# Delay-optimal width ratio for GaN complementary inverters

**Student:** An inverter chain has n-channel transistors using a two-dimensional electron gas and p-channel transistors using a hole gas. Since holes have the lower mobility, shouldn't I widen the p-channel device until rise and fall times match, and get the fastest chain?

**Lecturer:** That choice answers a different question from the one about mean delay. Let us fix the model first.

1. All inverters are identical. The widths are $W_n$ and $W_p=rW_n$, and the mobilities $\mu_n$ and $\mu_p$ are constant, with $m=\mu_n/\mu_p>1$.
2. Both transistors have gate length $L$, gate capacitance per area $C$ and threshold magnitude $V_T$. Both are off at zero gate-source voltage. The supply is $V$, with $0<V_T<V/2$, so both have the overdrive $V_o=V-V_T$ when on.
3. Each output drives the two gates of the next inverter, counted as a constant capacitance. Drain and wire capacitances are set to zero for now.
4. Each input is treated as an ideal step between 0 and $V$, occurring when the preceding output crosses $V/2$. Each output starts from a full supply level. The stage delay runs from the input step to the output's crossing of $V/2$.

**Student:** Then you will divide a charge by a saturation current. But the output falls to $V/2$, which is below $V_o$, so the transistor leaves saturation on the way.

**Lecturer:** It does, so we integrate over both regions. Let $u$ be the magnitude of the voltage across the conducting transistor. In the gradual-channel model, a point at channel potential $\varphi$, measured as a magnitude from the source, carries the mobile charge $C(V_o-\varphi)$ per area. The current is this charge times $\mu W\,d\varphi/dx$. It is the same at every $x$, so integrating from source to drain gives, for $u\le V_o$,

$$I\,L=\mu CW\int_0^u (V_o-\varphi)\,d\varphi .$$

For $u>V_o$ we take the current to stay at its value for $u=V_o$. Hence

$$I=\mu C\frac{W}{L}\,g(u),\qquad g(u)=\begin{cases}V_ou-u^2/2, & u\le V_o\\ V_o^2/2, & u>V_o.\end{cases}$$

**Student:** Does the same $g$ serve for both edges?

**Lecturer:** Yes. On a falling edge $u$ is the output voltage; on a rising edge it is $V$ minus the output voltage. Either way $u$ runs from $V$ down to $V/2$, the other transistor is off, and

$$C_L\frac{du}{dt}=-I(u).$$

Separating the variables gives the delay

$$t=\frac{C_L L}{\mu CW}\,K,\qquad K=\int_{V/2}^{V}\frac{du}{g(u)}.$$

The saturated part, from $V_o$ to $V$, has length $V_T$ and contributes $2V_T/V_o^2$. For the rest, partial fractions give

$$\frac{1}{V_ou-u^2/2}=\frac{1}{V_o}\left(\frac1u+\frac1{2V_o-u}\right),$$

whose antiderivative is $\frac{1}{V_o}\ln\frac{u}{2V_o-u}$. It vanishes at $u=V_o$. Subtracting its value at $u=V/2$ and inserting $V_o=V-V_T$, we find

$$K=\frac{2V_T}{V_o^2}+\frac1{V_o}\ln\!\left(3-\frac{4V_T}{V}\right).$$

Since $V_T<V/2$, the logarithm's argument exceeds 1. The important point is that $K$ contains neither mobility nor width.

**Student:** So a wider p-channel transistor shortens the rise in proportion to $1/r$.

**Lecturer:** It would if the load stayed fixed. But the next inverter has been widened too:

$$C_L=CL(W_n+W_p)=CLW_n(1+r).$$

Insert this load into the delay, first with $\mu_n,W_n$ and then with $\mu_p,rW_n$:

$$t_f=t_0(1+r),\qquad t_r=t_0(1+r)\frac mr,\qquad t_0=\frac{L^2K}{\mu_n}.$$

Both $C$ and $W_n$ have cancelled. Writing $t_r=t_0(m+m/r)$ shows that the rise time can never drop below $mt_0$, however wide the p-channel device becomes. Meanwhile the fall time grows linearly with $r$.

**Student:** Why average the two? A signal edge doesn't experience an average.

**Lecturer:** Along the chain it does. Each inverter reverses the edge, so $2N$ stages contain $N$ falls and $N$ rises. Their total delay is $N(t_f+t_r)=2N\tau$, where

$$\tau=\frac{t_f+t_r}{2}=\frac{t_0}{2}(1+r)\left(1+\frac mr\right).$$

With an odd number of stages, one input polarity has an extra fall and the other an extra rise. Averaging over the two polarities again gives $\tau$ per stage.

**Student:** I can set the derivative to zero, but how do I know that I have found the lowest point for every positive $r$?

**Lecturer:** Expand the product and complete a square:

$$(1+r)\left(1+\frac mr\right)=1+m+r+\frac mr=(1+\sqrt m)^2+\left(\sqrt r-\sqrt{\frac mr}\right)^2 .$$

The first term does not depend on $r$. The second is never negative, and it vanishes when $r=m/r$. Therefore

$$\boxed{r_{\rm opt}=\sqrt m,\qquad \tau_{\min}=\frac{t_0}{2}(1+\sqrt m)^2 .}$$

This is the unique minimum over all positive width ratios.

**Student:** And my matched edges?

**Lecturer:** Setting $t_f=t_r$ gives $1=m/r$, so $r=m$. The mean delay is then $t_0(1+m)$, and its ratio to the minimum is

$$\frac{\tau(m)}{\tau_{\min}}=\frac{2(1+m)}{(1+\sqrt m)^2}.$$

Going from $r=\sqrt m$ to $r=m$ shortens the rise by $t_0(\sqrt m-1)$ but lengthens the fall by $t_0\sqrt m(\sqrt m-1)$. The loss is $\sqrt m$ times the gain.

**Student:** Then is there any timing criterion for which $r=m$ is the right answer?

**Lecturer:** Yes: minimise the slower of the two edges. For $r<m$ the rise is slower, and $t_r$ decreases with $r$. For $r>m$ the fall is slower, and $t_f$ increases with $r$. The larger of the two times is therefore least at $r=m$. Matching optimises the slower single-stage edge, whereas $r=\sqrt m$ optimises the mean delay along the chain.

**Student:** You set the wires to zero. A wire doesn't get wider with my p-channel transistor, so shouldn't it change the compromise?

**Lecturer:** It does. Add a fixed capacitance $C_w$ to every output, keep $W_n$ fixed, and define $w=C_w/(CLW_n)$. The load factor $1+r$ becomes $1+w+r$, so

$$\tau=\frac{t_0}{2}(1+w+r)\left(1+\frac mr\right)
=\frac{t_0}{2}\left[1+w+m+r+\frac{m(1+w)}{r}\right].$$

The same square completion, now applied to $r+m(1+w)/r$, puts the minimum at

$$r_{\rm opt}=\sqrt{m(1+w)}.$$

A fixed load favours a wider p-channel device because less of the total load grows with $r$. Equal edges still require $r=m$, since both times contain the same load. The two choices coincide when $w=m-1$.

**Student:** Let me see numbers for the chain without wires.

**Lecturer:** Take a model GaN inverter with an electron mobility of 1500 cm²/(V s) and a hole mobility of 15 cm²/(V s). Then $m$ = 100, and the optimum width ratio is $\sqrt m$ = 10. For absolute times, assume a gate length of 2000 nm, a supply of 5 V and a threshold magnitude of 1.5 V. These give $K$ = 0.413 V⁻¹ and $t_0$ = 11.0 ps.

The plot below shows both edge times and the mean delay against $r$, with these mobilities, gate length and voltages held fixed and no wire capacitance. The mean delay is lowest at $r=\sqrt m$, although the rise is still much slower than the fall there. The edge times cross only at $r=m$, where the mean delay has already climbed well above its minimum.

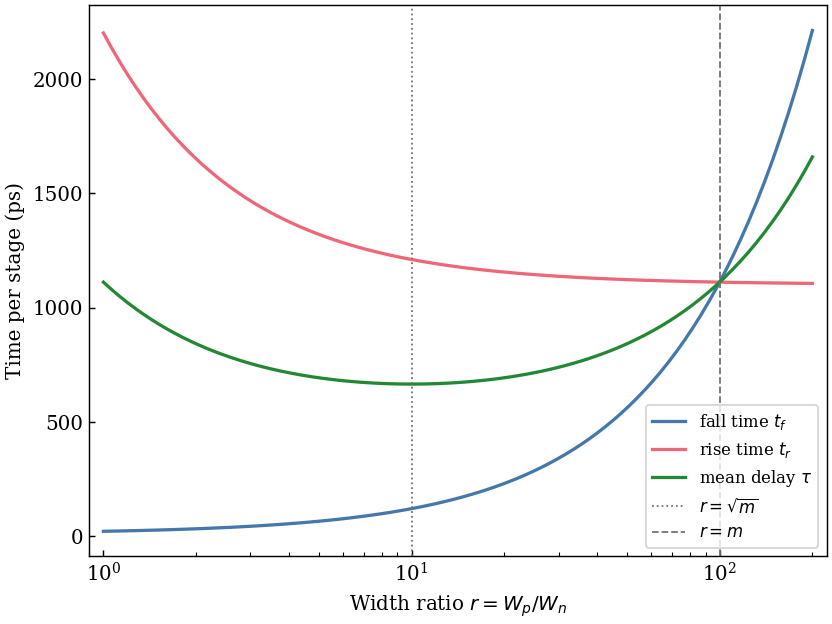

| Width ratio $r$ | Fall time (ps) | Rise time (ps) | Mean delay (ps) |
|---|---:|---:|---:|
| 1 | 22.0 | 2200 | 1110 |
| $\sqrt m$ = 10 | 121 | 1210 | 666 |
| $m$ = 100 | 1110 | 1110 | 1110 |

**Student:** Matching the edges gives the same mean delay as using equal widths!

**Lecturer:** The formula requires it: replacing $r$ by $m/r$ merely exchanges the two factors in $\tau$, and this replacement takes 1 to $m$. In this model, matched edges make the mean delay 1.67 times its minimum. They also require 9.18 times the total gate width at the same $W_n$. For the shortest mean chain delay, choose $W_p$ = 10 $W_n$.